Lecturer: Your attempt at the threshold spread is wrong. State the model, and we will find out where.

Student: A pMOSFET with gate area A = WL and oxide capacitance C_ox per area sits in an n-well. Its phosphorus donors, each of charge +q, are placed independently with mean density N_D, so counts in separate volumes are independent Poisson variables. I smear each donor over the gate area, making the electrostatics one-dimensional in the depth x below the interface. I use the depletion approximation, with permittivity ε_s and no inversion charge. Threshold is reached when the band bending has a fixed magnitude ψ. With a fixed flat-band voltage V_FB and depletion charge Q per area,

V_T = V_FB − ψ − Q/C_ox.  (1)

The uniform well is depleted to the depth W_d = √(2ε_sψ/(qN_D)).

Lecturer: Now the wrong attempt, line by line.

Student: The layer holds on average n = N_D A W_d donors, and the variance of the count is also n. Each extra donor adds q/A to Q, so it shifts the threshold by

δV_T = −q/(C_ox A).  (2, wrong)

Multiplying its magnitude by √n gives the standard deviation

σ_wrong = (q/C_ox) √(N_D W_d/(WL)).  (3, wrong)

The units are right and it falls as 1/√A. What gives it away?

Lecturer: Try a change whose answer you know. Raise the density everywhere by a small δN. That adds A W_d δN donors, so (2) predicts δV_T = −qW_d δN/C_ox. But a uniform well has Q = qN_D W_d = √(2qε_sψN_D). Differentiate at fixed ψ and use (1):

δV_T = −qW_d δN/(2C_ox).  (4)

There is the symptom: your rule gives twice the slope of your own model.

Student: But Gauss's law counts every charge equally, however deep it lies.

Lecturer: It counts the net charge, and you have missed part of that. The faulty line is (2), which adds a donor without keeping ψ fixed. For a profile N(x) depleted to a depth w, where the field vanishes, integrating Poisson's equation once and twice gives

Q = q ∫₀ʷ N(x) dx,  ψ = (q/ε_s) ∫₀ʷ x N(x) dx.  (5)

An extra donor at depth x < W_d raises the second integral by x/A. To preserve ψ the edge must move by δw, and to first order

x/A + N_D W_d δw = 0.

Then δQ = q/A + qN_D δw = (q/A)(1 − x/W_d), and the mended line is

δV_T = −[q/(C_ox A)] (1 − x/W_d).  (6)

The weight falls from one at the interface to zero at the edge.

Student: You moved the edge. I wanted a layer of fixed depth.

Lecturer: Then hold the plane x = W_d at the well potential and the interface at its threshold potential. The added flux divides between the two planes in inverse proportion to their distances from the donor. The fraction x/W_d ends on the back plane, and 1 − x/W_d goes to the gate. That is (6) again.

Student: The mean weight is 1/2, which reproduces (4). So I just halve (3)?

Lecturer: No. Independent variances add, so square the weight before averaging. The count in a slice dx has variance N_D A dx. Integrating from 0 to W_d,

σ_VT² = [q/(C_ox A)]² N_D A ∫ (1 − x/W_d)² dx.

The integral is W_d/3, so

σ_VT = (q/C_ox) √(N_D W_d/(3WL)).  (7)

This holds under your premises, to first order in the fluctuations. Halving would put 1/4 in place of 1/3. A solver with M equal cells across the layer, each with its donors lumped at the centre, has the mean squared weight 1/3 − 1/(12M²). Your proposal is its one-cell case.

Student: How large is my error for an HfO₂ gate dielectric of 1 nm equivalent thickness?

Lecturer: Take a model device with these assumed parameters: W = 50 nm, L = 50 nm, N_D = 2 × 10¹⁸ cm⁻³, ψ = 1 V, a relative permittivity of 12 for the well, and a reference value κ = 3.9 defining the equivalent thickness t_eq through C_ox = κε₀/t_eq.

Then C_ox = 3.45 μF/cm², W_d = 25.8 nm and n = 129. A donor at the interface shifts the threshold by u = q/(C_ox A) = 1.86 mV in magnitude. The wrong formula (3) gives 21.1 mV, and the mended formula (7) gives 12.2 mV.

Student: The count fluctuates by √n = 11.3. Could that gap come from your linearisation?

Lecturer: Put k extra donors at mid-depth and solve (5) without expanding. The edge moves to w = W_d √(1 − k/n), so

|δV_T| = u [k − n + n√(1 − k/n)].

For k = 10 this is 9.09 mV. Line (6) gives 9.28 mV, which is 2.1 % higher, while your line (2) gives 18.6 mV.

How far can the count stray before the linearisation matters? Here is |δV_T| against the number k of extra donors at mid-depth, for the same device with n = 129 and with ψ held at 1 V. Line (6) almost coincides with the unexpanded result up to the typical fluctuation √n = 11.3 and only slowly parts from it beyond, while your line (2) has twice the correct slope from the start.

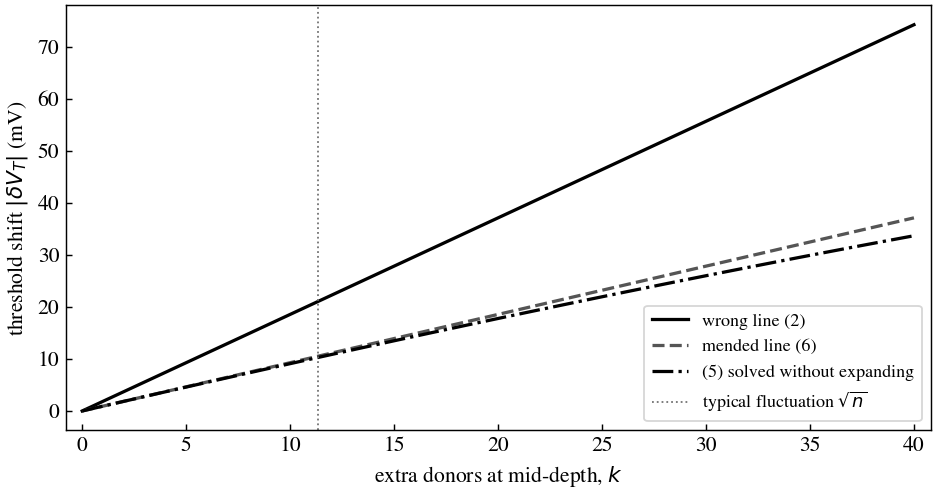

Student: So the gap comes from the weight, and the ratio of (3) to (7) is √3 whatever the parameters.

Lecturer: Yes. You overstate the spread by 73 %, here 8.9 mV, and the variance by a factor of 3. Since the variance goes as 1/A, sizing a gate for a prescribed spread with (3) would demand three times the area that (7) requires.